# Counting holes from a field curve

An n-type semiconductor with properties close to those of gallium nitride carries negative charge in its surface states. Positive charge below the surface balances it, and the bands bend upward. The figure shows a model calculation at 300 K, in the dark and at two light levels, where $\Delta n$ is the density of excess carriers that the light creates in the bulk. The light is chopped, and the surface charge is taken to keep its dark value, so all three curves in panel (b) start at the same field.

No panel shows how many holes the light gathers at the surface. Panel (b) lets you count them.

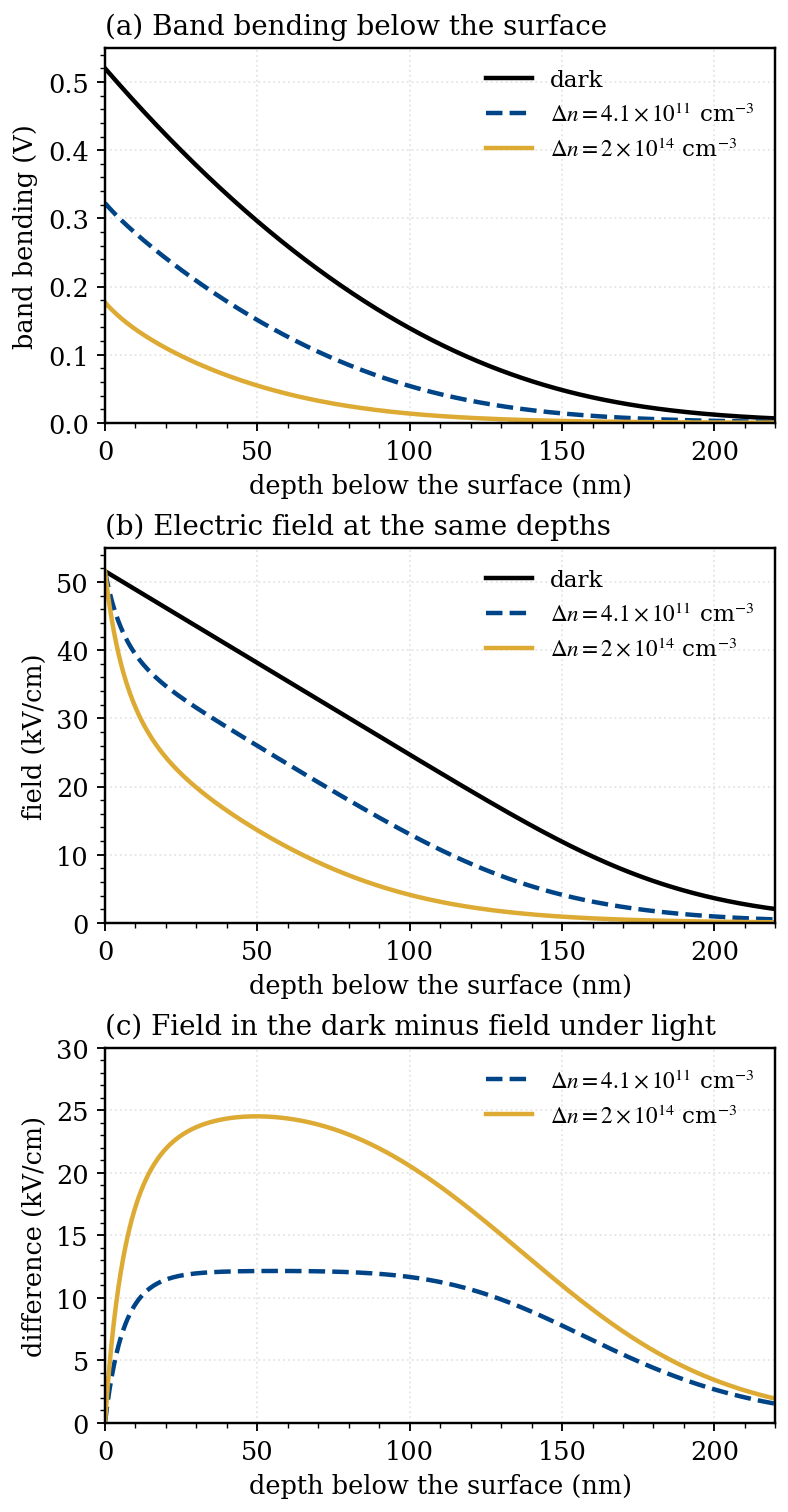

Here are the fields from panel (b), read to about half a kV/cm:

| Depth (nm) | Dark (kV/cm) | Weak light, dashed (kV/cm) | Strong light, yellow (kV/cm) |
|---:|---:|---:|---:|
| 0 | 51.5 | 51.5 | 51.5 |
| 20 | 46 | 34.5 | 24 |
| 40 | 41 | 28.5 | 16.5 |
| 60 | 35.5 | 23.5 | 11 |
| 80 | 30 | 18 | 7 |
| 100 | 24.5 | 13 | 4 |

**Take differences down each column.** By Gauss's law, the fall in field across a layer measures the positive charge in that layer. With a relative permittivity of 9.41, a fall of 1 kV/cm corresponds to $5.2\times10^{9}$ elementary charges per cm².

The dark column falls by 5 to 5.5 at every step, 27 kV/cm in all. That is $27\times5.2\times10^{9}=1.4\times10^{11}$ charges per cm² in a layer $10^{-5}$ cm thick, or $1.4\times10^{16}$ cm⁻³. This is the density of the donors, which have lost their electrons here.

The dashed column falls by 17 in the first step, then by 5 to 6 in each later one. So beyond 20 nm it is losing field at nearly the dark rate: the same bare donors are at work. The extra charge sits almost entirely in the first 20 nm, and it consists of holes drawn to the negative surface.

**Now count them.** Panel (c) has already subtracted the donors' share. The dashed curve levels off near 12 kV/cm, which gives

$$12\times5.2\times10^{9}\approx6\times10^{10}\ \text{holes per cm}^2.$$

For strong light, read the top of the yellow curve in panel (c) and multiply by the same factor. This result is a lower bound. The yellow column shows why: its steps shrink to 4 and then 3, less than the donors alone would give. Electrons have moved back among the donors and cancel part of their charge, which pulls the difference down before it can form a plateau.

There is an upper bound too. The total positive charge below the surface is fixed by the starting field of 51.5 kV/cm, and the holes can't supply more than all of it. Compared with the 12 kV/cm for weak light, that allows a factor of about 4.3 at most.

Put the two bounds beside the legend. From weak to strong light, $\Delta n$ grows almost 500-fold, yet the number of holes gathered at the surface grows only by a factor between about 2 and 4.3.

**Panel (a) shows where the rest of the factor went.** In this model the hole density at the surface is $\Delta n\,e^{b/V_t}$, where $b$ is the band bending at zero depth and $V_t=0.0259$ V is the thermal voltage. Between the dashed and yellow curves, $b$ drops by about 0.145 V. The exponential therefore shrinks by $e^{0.145/0.0259}\approx270$, which uses up most of the 500. More light supplies more holes, but the flatter bands attract them far less strongly.

Run time: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
